C–C adiabatic local modes from H/D wavenumbers: C2H6, C2H4 and C2H2

1. The problem

The three carbon-source process gases C2H6, C2H4 and C2H2 are each described by a harmonic force field. Given are the wavenumbers of their totally symmetric vibrations, for the ordinary and the fully deuterated molecule. Wanted are the adiabatic force constant of each C–C bond, its local-mode wavenumber and the uncertainty of both. For C2H2 the local modes are then to be connected to the normal modes.

The data were made for this exercise, in the form in which a harmonic frequency calculation delivers them. They are rounded to 1 cm⁻¹:

C2H6: 3040, 1430, 1015 cm⁻¹
C2D6: 2219, 1167, 853 cm⁻¹
C2H4: 3150, 1670, 1370 cm⁻¹
C2D4: 2354, 1538, 996 cm⁻¹
C2H2: 3515, 2005 cm⁻¹
C2D2: 2794, 1785 cm⁻¹

The masses are m_C = 12 amu, m_H = 1.00783 amu and m_D = 2.01410 amu.

Premises of the model:
- The potential is quadratic and the same for H and D.
- The equilibrium geometry is linear for C2H2, planar with D2h symmetry for C2H4, and staggered with D3d symmetry for C2H6.
- The rounding errors are independent and uniformly distributed over one rounding step w.

2. What an adiabatic local mode is

Let q be a set of independent internal coordinates, measured from equilibrium. The potential energy is V = ½ qᵀF q and the kinetic energy is ½ q̇ᵀG⁻¹q̇. Normal coordinates Q follow from q = LQ with the normalisation

LᵀG⁻¹L = 1,  LᵀF L = K = diag(λ₁, λ₂, …),  λ = (2πcν)²,

where ν is a wavenumber. Inverting both relations gives

G = LLᵀ,  C = F⁻¹ = LK⁻¹Lᵀ.

C is the compliance matrix.

The local mode of coordinate qₙ is the displacement that minimises V while qₙ is held at a chosen value. Let dₙ be row n of L, so that dₙQ = qₙ is the constraint. With a Lagrange multiplier χ, the minimum of ½ QᵀKQ obeys KQ = χdₙᵀ. The constraint then fixes χ = qₙ/(dₙK⁻¹dₙᵀ), and hence

Q = aₙqₙ,  aₙ = K⁻¹dₙᵀ/(dₙK⁻¹dₙᵀ).

Inserting this in V gives ½ kₙᵃ qₙ² with

kₙᵃ = 1/(dₙK⁻¹dₙᵀ) = 1/C_nn.

By the Konkoli–Cremer convention the local mode has the mass 1/G_nn. Its eigenvalue is therefore

λₙᵃ = G_nn/C_nn = (Σₖ Lₙₖ²)/(Σₖ Lₙₖ²/λₖ).

This is a harmonic mean of the normal-mode λₖ with weights Lₙₖ², so it lies between the smallest and the largest of them.

One consequence is used below. The minimisation runs over everything except qₙ, so kₙᵃ does not depend on which coordinates describe the rest of the molecule. We may choose them to suit the data.

3. How the isotope pair isolates the C–C bond

Let R be the change of the C–C distance. R is totally symmetric, and V has no cross terms between different symmetry species. Displacements of other species therefore vanish at the constrained minimum, and the totally symmetric block suffices.

In a totally symmetric motion the two carbons move by R/2 each, in opposite directions along the axis. Their kinetic energy is ½(m_C/2)Ṙ². The N hydrogens move as symmetry images of one another. Symmetry leaves each of them p free components: p = 1 in C2H2 (along the axis), and p = 2 in C2H4 (in the plane) and in C2H6 (in the mirror plane through that hydrogen). Let y_i be √N times such a component. The kinetic energy of hydrogens of mass m_X is then ½m_X Σẏ_i², and the mass matrix in the coordinates (R, y) is diagonal:

M = diag(m_C/2, m_X, …, m_X).

Let Φ be the force-constant matrix in these coordinates and C = Φ⁻¹. The normal-mode equation Φv = λMv can be rewritten as CMv = v/λ. The values 1/λₖ are thus the eigenvalues of CM, and their sum is its trace:

Σₖ 1/λₖ = (m_C/2) C_RR + m_X Σᵢ C_ii  (i runs over the y coordinates).

The sum is linear in m_X, and its intercept at m_X = 0 contains C_RR alone. Since G_RR = 2/m_C, that intercept is 1/λ_Rᵃ. Two isotopologues fix the line. With J_X = Σₖ 1/νₖ² for X = H, D and

A = m_D J_H − m_H J_D,

the intercept formula gives

(ν_Rᵃ)² = (m_D − m_H)/A,
k_Rᵃ = 1/C_RR = 2π²c² m_C (m_D − m_H)/A.

No bond angle, bond length or individual element of Φ is needed.

Check of the data. The product of the λₖ is det(M⁻¹Φ) = 2 det Φ/(m_C m_Xᵖ). The ratio of the wavenumber products, D over H, must therefore equal (m_H/m_D)^(p/2). Rounding shifts the logarithm of this ratio by at most (w/2)Σ1/ν to first order, the sum running over both isotopologues. All three pairs agree with the rule within this bound.

4. The inferred C–C force constants

For C2H6 the sums are J_H = 1.568 × 10⁻⁶ cm² and J_D = 2.312 × 10⁻⁶ cm². Treating the other pairs in the same way gives these values, with the standard uncertainties derived in section 5:

C2H6: k_Rᵃ = 429.6 ± 0.8 N/m, ν_Rᵃ = 1102.4 ± 1.0 cm⁻¹
C2H4: k_Rᵃ = 950.2 ± 2.0 N/m, ν_Rᵃ = 1639.4 ± 1.8 cm⁻¹
C2H2: k_Rᵃ = 1627.1 ± 1.3 N/m, ν_Rᵃ = 2145.4 ± 0.9 cm⁻¹

The force constant rises from C2H6 through C2H4 to C2H2. Each step exceeds ten times the sum of the two uncertainties involved. These numbers belong to the made data and are not properties of the real gases.

5. How data errors carry through

Only A depends on the data, so δk/k = −δA/A. From ∂J/∂νₖ = −2/νₖ³ it follows to first order that

δk/k = (2/A) [m_D Σ_H δνₖ/νₖ³ − m_H Σ_D δνₖ/νₖ³],

where Σ_H and Σ_D run over the modes of the H and the D molecule. Three points can be read off:

- Within each isotopologue the factor 1/νₖ³ gives the lowest wavenumber the greatest weight.
- Errors in H and D wavenumbers enter with opposite signs, because the intercept is an extrapolation from two points.
- A is a difference. The closer its two terms are to each other, the more the relative error grows.

A uniform distribution of width w has the variance w²/12. For independent errors the variances add:

u(k)/k = (2/A)(w/√12) [m_D² Σ_H νₖ⁻⁶ + m_H² Σ_D νₖ⁻⁶]^½.

Since ν_Rᵃ is proportional to the square root of k_Rᵃ, its relative uncertainty is half as large.

A common scale error behaves differently. If every wavenumber is multiplied by 1 + ε, then A is divided by (1 + ε)² and k is multiplied by (1 + ε)². The opposite signs above do not remove such an error.

6. From local to normal modes in C2H2

The adiabatic connection splits G and C into diagonal parts (d) and off-diagonal parts (od), and switches on the latter with a parameter s between 0 and 1:

(G_d + s G_od) 𝐰 = λ (C_d + s C_od) 𝐰.

At s = 0 the solutions are the local modes, λ = G_nn/C_nn. At s = 1 the equation reads G𝐰 = λC𝐰. Setting 𝐰 = F𝐥 turns it into GF𝐥 = λ𝐥, the normal-mode equation. In between, C_d + s C_od = (1 − s)C_d + sC is a sum of positive definite matrices with non-negative weights, and the same holds for G. All λ along the path are therefore real and positive.

For C2H2 we use R and the symmetric C–H stretch r = (r₁ + r₂)/√2, where r₁ and r₂ are the changes of the two C–H lengths. A C–H length changes by the outward displacement of H minus that of C, which gives r = y − R/√2. Transforming M⁻¹ yields

G_RR = 2/m_C,  G_rr = 1/m_H + 1/m_C,  G_rR = −√2/m_C.

The compliances come from the data in two steps. First, in the coordinates (R, y), the slope of the line in section 3 and the product of the λₖ give

C_yy = (J_D − J_H)/[4π²c²(m_D − m_H)],
C_RR C_yy − C_Ry² = 2/(m_C m_H λ₁λ₂),

with λ₁ and λ₂ taken from C2H2. Second, the change to r gives

C_rr = C_yy − √2 C_Ry + C_RR/2,
C_rR = C_Ry − C_RR/√2.

The data fix C_Ry² but not the sign of C_Ry. We add the premise that the bond coordinates couple as weakly as the data permit, meaning the smaller |C_rR|. Because C_RR is positive, this selects C_Ry > 0. The C–C result is the same for either sign.

The path then follows from the quadratic equation

(G_rr − λC_rr)(G_RR − λC_RR) = s²(G_rR − λC_rR)².

Its roots, expressed as wavenumbers with standard uncertainties, are:

s = 0: 2145.4 ± 0.9 and 3419.6 ± 1.1 cm⁻¹
s = 1/2: 2108.9 ± 0.7 and 3445.1 ± 0.8 cm⁻¹
s = 1: 2005.0 ± 0.3 and 3515.0 ± 0.3 cm⁻¹

The uncertainties use the rule of section 5 in its general form, u(f)² = (w²/12) Σ(∂f/∂νᵢ)², summed over the four wavenumbers of C2H2 and C2D2. At s = 1 the two C2H2 data return, each with the bare rounding uncertainty w/√12.

How do the two wavenumbers of C2H2 leave their local-mode values as the coupling is switched on? The plot shows the shift of each root from its value at s = 0, with G and C held fixed at the values found for C2H2. The lower root falls and the upper root rises, both slowly at first and more steeply towards s = 1.

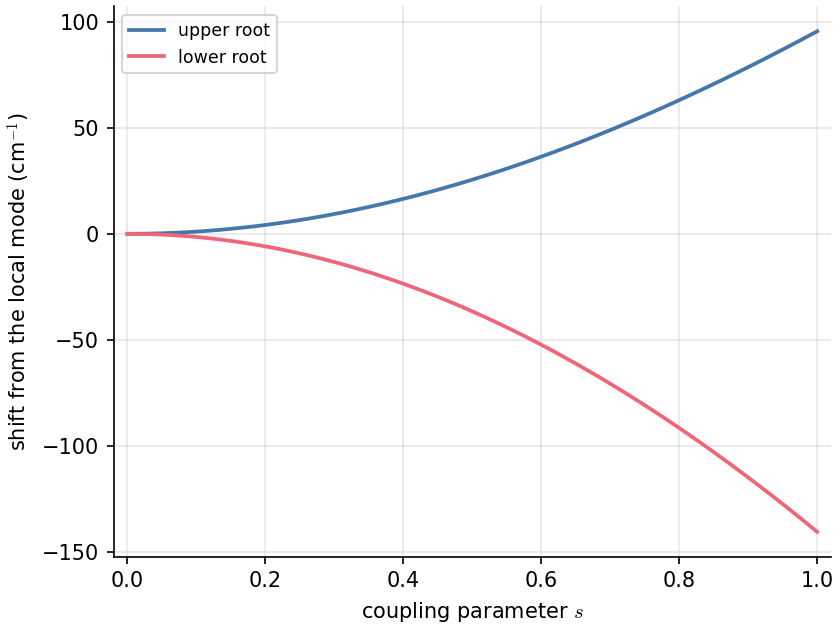

The lower root starts as the local C–C stretch and ends 140 cm⁻¹ below it. The upper root starts as the local C–H stretch and ends 95 cm⁻¹ above it. Assigning the lower normal wavenumber of C2H2 to the C–C bond alone would therefore underestimate the local value. With the same mass m_C/2, the force constant would come out as 1421 N/m instead of 1627 N/m.